\section*{Radiation-pressure cross section of a Mie sphere}

A sphere in a plane light wave feels a force fixed by two quantities: the power removed from the wave, and the forward momentum that the scattered light keeps. This tutorial derives both from Maxwell's equations and applies the result to a model oxide particle in an evacuated process chamber.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The sphere has radius $R$ and is homogeneous, isotropic and nonmagnetic. The surrounding medium is lossless, nonmagnetic and at rest, with real index $n_m$ and permittivity $\varepsilon=n_m^2\varepsilon_0$. The index of the sphere relative to the medium is $m$.
\item Fields vary as $e^{-i\omega t}$, so absorption means $\mathrm{Im}\,m>0$. The wavenumber in the medium is $k=n_m\omega/c=2\pi n_m/\lambda_0$, with $\lambda_0$ the vacuum wavelength, and $x=kR$.
\item The incident field is the plane wave $\mathbf E_i=E_0\hat{\mathbf x}\,e^{ikz}$ with real $E_0$. With $Z=\sqrt{\mu_0/\varepsilon}$ its irradiance is $I=E_0^2/(2Z)$.
\item The force on the sphere is the flux of the Maxwell stress tensor in its Minkowski form through an enclosing surface in the medium. The fields are periodic, so the stored field momentum has zero mean rate of change.
\end{itemize}

We write $\mu=\cos\theta$, where $\theta$ is measured from the beam direction $\hat{\mathbf z}$. A star denotes complex conjugation.

\subsection*{2. From stress to cross sections}

The time-averaged force is
\begin{equation}
\mathbf F=\oint \frac12\mathrm{Re}\Big[\varepsilon\mathbf E(\mathbf E^*\!\cdot\hat{\mathbf r})+\mu_0\mathbf H(\mathbf H^*\!\cdot\hat{\mathbf r})-\frac{\hat{\mathbf r}}2\big(\varepsilon|\mathbf E|^2+\mu_0|\mathbf H|^2\big)\Big]dA .
\label{stress}
\end{equation}
Take a sphere of radius $r\to\infty$ as the surface and insert $\mathbf E=\mathbf E_i+\mathbf E_s$, with $\mathbf E_s$ the scattered field. Three kinds of term arise.

\textbf{Incident terms.} The averaged stress of a plane wave is uniform, and the flux of a uniform tensor through a closed surface is zero.

\textbf{Scattered terms.} Far away, $\mathbf E_s$ is transverse to $\hat{\mathbf r}$ and $\mathbf H_s=\hat{\mathbf r}\times\mathbf E_s/Z$. The first two terms of the traction vanish and the rest is $-\frac12\varepsilon|\mathbf E_s|^2\hat{\mathbf r}$. The scattered energy flux is $S_s=|\mathbf E_s|^2/(2Z)$, and $\varepsilon=n_m/(cZ)$, so the traction equals $-(n_m/c)S_s\hat{\mathbf r}$.

\textbf{Cross terms.} These contain the product of a plane wave and an outgoing spherical wave. For a smooth function $f$ of direction, integration by parts in $\mu$ gives
\begin{equation}
\int f\,e^{-ikr\mu}\,d\Omega=\frac{2\pi i}{kr}\big[f(\hat{\mathbf z})e^{-ikr}-f(-\hat{\mathbf z})e^{ikr}\big]+O(r^{-2}).
\label{lemma}
\end{equation}
As $r\to\infty$, the cross integrals therefore depend on the forward and backward directions alone.

In the forward direction both waves travel along $\hat{\mathbf z}$. The cross traction is $-\varepsilon\,\mathrm{Re}(\mathbf E_i^*\!\cdot\mathbf E_s)\hat{\mathbf z}$ and the outward cross energy flux is $\mathrm{Re}(\mathbf E_i^*\!\cdot\mathbf E_s)/Z$. The traction is thus $-(n_m/c)\hat{\mathbf z}$ times the energy flux. In the backward direction the waves travel oppositely, so $\mu_0\mathbf H_i^*\!\cdot\mathbf H_s=-\varepsilon\mathbf E_i^*\!\cdot\mathbf E_s$. Both the cross traction and the real cross energy flux then cancel.

Let $W_x$ be the outward cross power. The net power entering the surface is the absorbed power, and the incident wave alone has zero net flux. Hence $W_{\rm abs}=-W_{\rm sca}-W_x$, or
\begin{equation}
-W_x=W_{\rm abs}+W_{\rm sca}\equiv I\,C_{\rm ext}.
\end{equation}
The cross force is $-(n_m/c)W_x\hat{\mathbf z}=(n_m/c)I C_{\rm ext}\hat{\mathbf z}$. Define
\begin{equation}
C_{\rm sca}=\frac1I\oint S_s\,dA,\qquad gC_{\rm sca}=\frac1I\oint \mu S_s\,dA ,
\label{gdef}
\end{equation}
so that $g$ is the mean of $\cos\theta$ over the scattered power. Adding the cross and scattered terms along the beam gives
\begin{equation}
F=\frac{n_m I}{c}\,C_{\rm pr},\qquad C_{\rm pr}=C_{\rm ext}-gC_{\rm sca}.
\label{force}
\end{equation}

\subsection*{3. Scattered field of the sphere}

Let $P_n$ be the Legendre polynomials, primes on them denote $d/d\mu$, and
\begin{equation}
\pi_n=P_n',\qquad \tau_n=\mu\pi_n-(1-\mu^2)\pi_n'.
\end{equation}
The tangential parts of the two families of vector spherical waves are, with $\rho=kr$,
\begin{align}
\mathbf M_n[\zeta]&=\frac{\zeta_n(\rho)}{\rho}\big(\cos\phi\,\pi_n\hat{\boldsymbol\theta}-\sin\phi\,\tau_n\hat{\boldsymbol\phi}\big),\\
\mathbf N_n[\zeta]&=\frac{\zeta_n'(\rho)}{\rho}\big(\cos\phi\,\tau_n\hat{\boldsymbol\theta}-\sin\phi\,\pi_n\hat{\boldsymbol\phi}\big).
\end{align}
Here $\zeta_n$ is $\psi_n(\rho)=\sqrt{\pi\rho/2}\,J_{n+1/2}(\rho)$ for regular waves, or $\xi_n(\rho)=\sqrt{\pi\rho/2}\,[J_{n+1/2}(\rho)+iY_{n+1/2}(\rho)]$ for outgoing waves. Primes on these functions denote derivatives with respect to their argument.

With $w_n=(2n+1)/[n(n+1)]$, the standard expansion of the plane wave, and the scattered field with unknown coefficients $a_n,b_n$, read
\begin{align}
\mathbf E_i&=E_0\sum_{n=1}^\infty i^n w_n\big(\mathbf M_n[\psi]-i\mathbf N_n[\psi]\big),\\
\mathbf E_s&=E_0\sum_{n=1}^\infty i^n w_n\big(ia_n\mathbf N_n[\xi]-b_n\mathbf M_n[\xi]\big).
\end{align}
The field inside has the form of $\mathbf E_i$, with wavenumber $mk$ and with factors $\gamma_n$ on $\mathbf M_n$ and $\delta_n$ on $\mathbf N_n$.

At $r=R$ the tangential $\mathbf E$ and $\mathbf H$ are continuous. Since $\mathbf H\propto\nabla\times\mathbf E$, passing from $\mathbf E$ to $\mathbf H$ multiplies a mode by its local wavenumber and exchanges the radial factors $\zeta_n/\rho$ and $\zeta_n'/\rho$. The angular patterns are independent, so each mode is matched separately. With $y=mx$,
\begin{align}
\psi_n'(x)-a_n\xi_n'(x)&=\delta_n\psi_n'(y)/m, & \psi_n(x)-a_n\xi_n(x)&=\delta_n\psi_n(y),\\
\psi_n(x)-b_n\xi_n(x)&=\gamma_n\psi_n(y)/m, & \psi_n'(x)-b_n\xi_n'(x)&=\gamma_n\psi_n'(y).
\end{align}
Eliminating $\delta_n$ and $\gamma_n$ gives
\begin{align}
a_n&=\frac{m\psi_n(y)\psi_n'(x)-\psi_n(x)\psi_n'(y)}{m\psi_n(y)\xi_n'(x)-\xi_n(x)\psi_n'(y)},\label{an}\\
b_n&=\frac{\psi_n(y)\psi_n'(x)-m\psi_n(x)\psi_n'(y)}{\psi_n(y)\xi_n'(x)-m\xi_n(x)\psi_n'(y)}.\label{bn}
\end{align}
The derivatives follow from $\zeta_n'(\rho)=\zeta_{n-1}(\rho)-n\zeta_n(\rho)/\rho$.

For large $\rho$, $\xi_n\to(-i)^{n+1}e^{i\rho}$ and $\xi_n'\to(-i)^ne^{i\rho}$. The far field is therefore
\begin{equation}
\mathbf E_s=\frac{iE_0e^{ikr}}{kr}\big(\cos\phi\,S_2\hat{\boldsymbol\theta}-\sin\phi\,S_1\hat{\boldsymbol\phi}\big),
\label{far}
\end{equation}
\begin{equation}
S_1=\sum_n w_n(a_n\pi_n+b_n\tau_n),\qquad S_2=\sum_n w_n(a_n\tau_n+b_n\pi_n).
\end{equation}

\subsection*{4. Extinction}

Legendre's equation at $\mu=1$ gives $\pi_n(1)=\tau_n(1)=n(n+1)/2$. Both amplitudes then equal
\begin{equation}
S(0)=\frac12\sum_n(2n+1)(a_n+b_n),
\end{equation}
and the forward scattered field points along $\hat{\mathbf x}$. Inserting it into the cross power with Eq.~(\ref{lemma}) yields
\begin{equation}
W_x=\frac{r^2}{Z}\,\mathrm{Re}\Big[\frac{2\pi i}{kr}\,E_0\,\frac{iE_0S(0)}{kr}\Big]=-\frac{4\pi I}{k^2}\,\mathrm{Re}\,S(0).
\end{equation}
Since $C_{\rm ext}=-W_x/I$,
\begin{equation}
C_{\rm ext}=\frac{2\pi}{k^2}\sum_{n=1}^{\infty}(2n+1)\,\mathrm{Re}(a_n+b_n).
\label{ext}
\end{equation}

\subsection*{5. Forward momentum of the scattered light}

Equation~(\ref{far}) gives $S_s=I(\cos^2\phi|S_2|^2+\sin^2\phi|S_1|^2)/(kr)^2$. Its transverse momentum integrates to zero over $\phi$, so the force lies along the beam. The $\phi$ integral in Eq.~(\ref{gdef}) leaves
\begin{equation}
gC_{\rm sca}=\frac{\pi}{k^2}\int_{-1}^{1}\mu\big(|S_1|^2+|S_2|^2\big)d\mu .
\label{angular}
\end{equation}
To separate the modes, put $p_n^\pm=\pi_n\pm\tau_n$. Then
\begin{equation}
S_1\pm S_2=\sum_n w_n(a_n\pm b_n)p_n^\pm,
\end{equation}
\begin{equation}
|S_1|^2+|S_2|^2=\tfrac12\big(|S_1+S_2|^2+|S_1-S_2|^2\big).
\label{split}
\end{equation}
We need the integrals of $\mu p_n^\pm p_l^\pm$.

\textbf{Equal orders.} The functions $\pi_n^2$ and $\tau_n^2$ are even in $\mu$, so after multiplication by $\mu$ they integrate to zero. The definition of $\tau_n$ gives $2\pi_n\tau_n=-\frac{d}{d\mu}[(1-\mu^2)\pi_n^2]$. Integrating by parts,
\begin{equation}
\int_{-1}^{1}\mu(p_n^\pm)^2d\mu=\pm\int_{-1}^{1}(1-\mu^2)P_n'^2\,d\mu=\pm\frac{2n(n+1)}{2n+1}.
\label{diag}
\end{equation}
The last step uses $[(1-\mu^2)P_n']'=-n(n+1)P_n$ and $\int_{-1}^{1} P_n^2d\mu=2/(2n+1)$.

\textbf{Different orders.} Factor $p_n^+=(1+\mu)u_n$, where
\begin{equation}
u_n=\pi_n-(1-\mu)\pi_n'=-\frac{d}{d\mu}\big[(1-\mu)P_n'\big].
\end{equation}
If $\kappa_n$ is the leading coefficient of $P_n$, then $u_n$ has degree $n-1$ and leading coefficient $n^2\kappa_n$. Let $q$ be a polynomial of degree at most $n-1$, and let $\ell$, possibly zero, be its coefficient of $\mu^{n-1}$. One integration by parts gives
\begin{equation}
\int_{-1}^{1}(1+\mu)^2u_nq\,d\mu=\int_{-1}^{1}(1-\mu^2)P_n'\,s\,d\mu,\qquad s=2q+(1+\mu)q'.
\end{equation}
The coefficient of $\mu^{n-1}$ in $s$ is $(n+1)\ell$. Choose $T$ with $T'=s$; its coefficient of $\mu^n$ is $(n+1)\ell/n$. A second integration by parts and Legendre's equation turn the right side into $n(n+1)\int_{-1}^{1} TP_n\,d\mu$. Since $P_n$ is orthogonal to every polynomial of lower degree, the $\mu^n$ term of $T$ alone contributes:
\begin{equation}
\int_{-1}^{1}(1+\mu)^2u_nq\,d\mu=\frac{2(n+1)^2}{2n+1}\,\frac{\ell}{\kappa_n}.
\label{proj}
\end{equation}

Apply this with $u_l$ in place of $u_n$ and $q=\mu u_n$, which has degree $n$. For $l\ge n+2$ the required coefficient is zero, so the integral vanishes. For $l=n+1$ it is $n^2\kappa_n$. The Legendre recursion $(n+1)P_{n+1}=(2n+1)\mu P_n-nP_{n-1}$ gives $\kappa_{n+1}/\kappa_n=(2n+1)/(n+1)$, hence
\begin{equation}
K_n\equiv\int_{-1}^{1}\mu p_n^+p_{n+1}^+d\mu=\frac{2n^2(n+1)(n+2)^2}{(2n+1)(2n+3)}.
\label{neighbour}
\end{equation}
The parity relation $p_n^-(\mu)=(-1)^{n+1}p_n^+(-\mu)$ gives the same $K_n$ for the minus functions: one sign comes from the product and a second from $\mu$. It also carries over the vanishing for $l\ge n+2$.

\textbf{Assembly.} For equal orders, Eqs.~(\ref{split}) and (\ref{diag}) give
\begin{equation}
\frac12 w_n^2\frac{2}{w_n}\big(|a_n+b_n|^2-|a_n-b_n|^2\big)=4w_n\,\mathrm{Re}(a_nb_n^*).
\end{equation}
Each neighbouring pair occurs twice in the squared sums. Its contribution is
\begin{equation}
2w_nw_{n+1}K_n\,\mathrm{Re}(a_na_{n+1}^*+b_nb_{n+1}^*)=\frac{4n(n+2)}{n+1}\,\mathrm{Re}(a_na_{n+1}^*+b_nb_{n+1}^*),
\end{equation}
because the mixed products $a_nb_{n+1}^*$ and $b_na_{n+1}^*$ cancel between the plus and minus parts. Equation~(\ref{angular}) becomes
\begin{equation}
gC_{\rm sca}=\frac{4\pi}{k^2}\sum_{n=1}^{\infty}\Big[\frac{n(n+2)}{n+1}\mathrm{Re}(a_na_{n+1}^*+b_nb_{n+1}^*)+\frac{2n+1}{n(n+1)}\mathrm{Re}(a_nb_n^*)\Big].
\label{gc}
\end{equation}
Equations~(\ref{force}), (\ref{ext}) and (\ref{gc}), with the coefficients (\ref{an}) and (\ref{bn}), are the complete result. The asymmetry term consists of interference: between neighbouring orders of one type, and between the two types at equal order.

\subsection*{6. Illustration: an oxide particle against its weight}

Consider an isolated model oxide sphere of radius 125 nm in an evacuated chamber, so $n_m=1$. A laser beam, treated as a plane wave, travels vertically upward with vacuum wavelength 500 nm and irradiance 100 W/cm$^2$. The assumed refractive index is 1.5 + 0.02$i$ and the assumed density is $\varrho$ = 2000 kg/m$^3$. The gravitational acceleration is set to $g_E$ = 9.81 m/s$^2$.

The size parameter is $x=2\pi R/\lambda_0$ = 1.57. We keep coefficients through $n=6$; the terms that contain $a_6$ or $b_6$ contribute less than 0.001 percent of $C_{\rm pr}$. Divided by the geometric area $\pi R^2$, the cross sections are

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\ \hline
$C_{\rm ext}/(\pi R^2)$ & 0.950\\
$gC_{\rm sca}/(\pi R^2)$ & 0.457\\
$C_{\rm pr}/(\pi R^2)$ & 0.493
\end{tabular}
\end{center}

The scattered light keeps a net forward momentum, so $C_{\rm pr}$ is smaller than $C_{\rm ext}$. The upward force and the weight are
\begin{equation}
F=\frac{I C_{\rm pr}}{c},\qquad G=\frac{4\pi}{3}R^3\varrho g_E .
\end{equation}
With 1 aN = 1 attonewton, they amount to $F$ = 80.7 aN and $G$ = 161 aN. Their ratio is $F/G$ = 0.503. Since $F$ is proportional to $I$, the light force balances the weight of this model particle at an irradiance $IG/F$ = 199 W/cm$^2$.

In which directions does the model particle send the scattered light whose forward momentum reduces $C_{\rm pr}$? The plot shows $|S_1|^2+|S_2|^2$, which is proportional to the scattered power per interval of $\cos\theta$, for $R$ = 125 nm, $\lambda_0$ = 500 nm and $m$ = 1.5 + 0.02$i$. It is 45 times as large in the forward direction as in the backward direction, and the vertical line marks the resulting mean of $\cos\theta$, $g$ = 0.550.

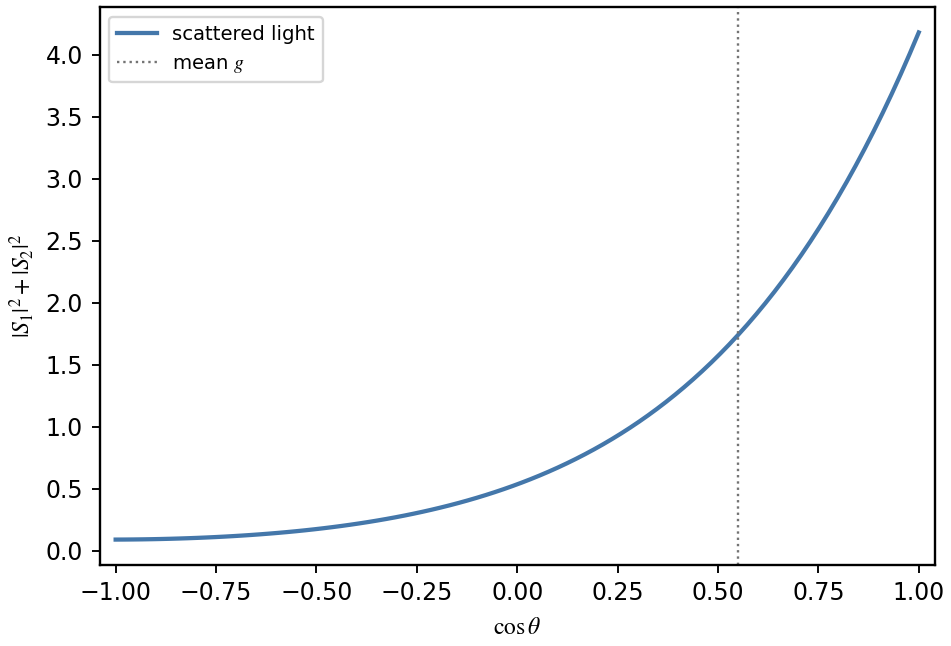

